# What the pair density remembers

**Examiner.** Carbon, $^3P$, in a small 6-31G model: $c_1|2s^2\,2p_x2p_y\rangle+c_2|2p_z^2\,2p_x2p_y\rangle$. I hold the orbitals and coefficients fixed and ask for the energy slope against mixing 2s with the next s orbital, called 3s. What does the one-electron density matrix $D$ know about $c_2$?

**Student.** Only the occupations, $2c_1^2$ for 2s and $2c_2^2$ for 2p$_z$. The determinants differ by two electrons, so $D$ has no element between them.

**Examiner.** Now replace the pair density $d$ by $D_{pq}D_{rs}-\tfrac12D_{ps}D_{rq}$. How does the error in the slope begin?

**Student.** At $c_2=0$ the elements with a 2s index factorize exactly. The occupations then change as $c_2^2$, so the error begins at second order.

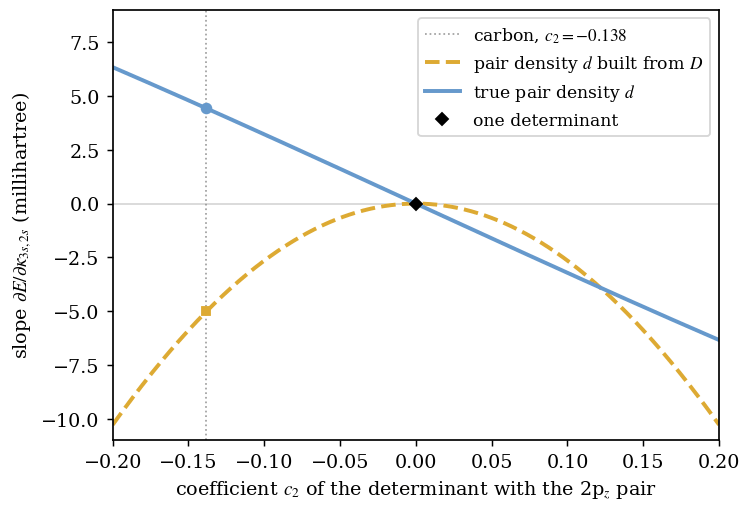

**Examiner.** Follow both curves out of the black diamond.

**Student.** The dashed one leaves flat, the solid one at an angle. So the error is first order; I expanded $D$ and forgot that $d$ can change on its own.

**Examiner.** Change the sign of $c_2$. What is $d$ telling you?

**Student.** The dashed curve doesn't notice; the solid one changes sign. There must be an interference term: $d_{2s\,2p_z\,2s\,2p_z}=2c_1c_2$, which moves a pair between the determinants.

**Examiner.** Its contribution to the slope is $-4c_1c_2K$, with $K=(3s\,2p_z|2s\,2p_z)$. Get $K$ from the left edge.

**Student.** The solid curve is at about 6.3 millihartree. With $c_1=\sqrt{1-0.2^2}=0.98$,

$$K\approx\frac{6.3}{4\times0.98\times0.2}\approx8.0\ \text{millihartree}.$$

## The dashed bend

**Examiner.** That term accounts for the whole solid curve. Why, then, does the dashed one bend at all?

**Student.** The starting orbitals balance the 3s–2s field for a full 2s pair with 2p$_x$ and 2p$_y$ singly occupied. In the true state, whenever 2s is occupied, those are exactly its companions, so the balance survives any $c_2$. The product weakens the 2s–2s repulsion and adds repulsion from 2p$_z$, though the 2s and 2p$_z$ pairs never occur together.

**Examiner.** So the product has two faults. What do they do to carbon?

**Student.** On the dotted line the markers lie on opposite sides of zero. A downhill step from the dashed slope would rotate 2s the wrong way. Reversing the phase of 3s would flip both curves, but not that disagreement.

**Examiner.** And where the curves meet again, on the right?

**Student.** The false repulsion happens to equal the missing interference in this one slope. The product's pair-transfer element is still zero there. At the mirror point on the left, where $D$ is identical, the same two contributions have opposite signs, and the curves are far apart.